Hi Amara,

For your silicon channel at 300 K and $n=10^{12}$ cm$^{-2}$, don't enter the zero-temperature quantum capacitance of 25.4 µF/cm². Use a value between 5 and 6. To see why, follow one extra electron in from the contact after the gate voltage has nudged the Fermi level $\mu$ upwards. Once it has settled, the magenta shading in its row shows how the added occupation is spread over energy.

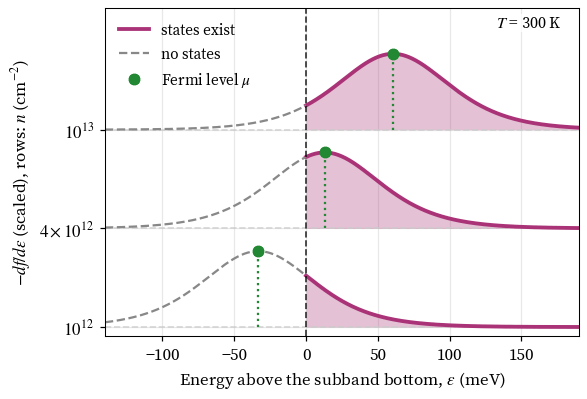

In the bottom row, the shading is tallest right at the subband edge, so that is the electron's likeliest energy. In the top row, the states at the edge are already mostly full, and the newcomer most likely settles near the green marker; read its energy off the axis.

The quantum capacitance, $C_q=e^2\,dn/d\mu$, counts how many electrons enter per small rise of $\mu$. Relative to its zero-temperature value, it is the shaded share of the whole bell, dashed part included. That share equals $f_0$, the occupation of a state at the subband bottom.

You can get $f_0$ without measuring areas. The curve is proportional to $f(1-f)$, which peaks at $1/4$. If $h$ is the height at the vertical dashed line divided by the peak height, both measured from the row's baseline, then

$$h=4f_0(1-f_0).$$

In the bottom row $h\approx0.68$. The peak lies left of the edge, so $f_0$ is below one half:

$$f_0=\frac{1-\sqrt{1-0.68}}{2}\approx0.22,$$

and $0.22\times25.4\approx5.6$ µF/cm².

For your $10^{13}$ cm$^{-2}$ point, read $h$ in the top row and take the plus sign, because the peak is now right of the edge. If the result is within about 10 percent of 1, as I find, keep the constant there.

All this assumes a single parabolic subband with two equivalent valleys, and no exchange or correlation.

Best,
Mateo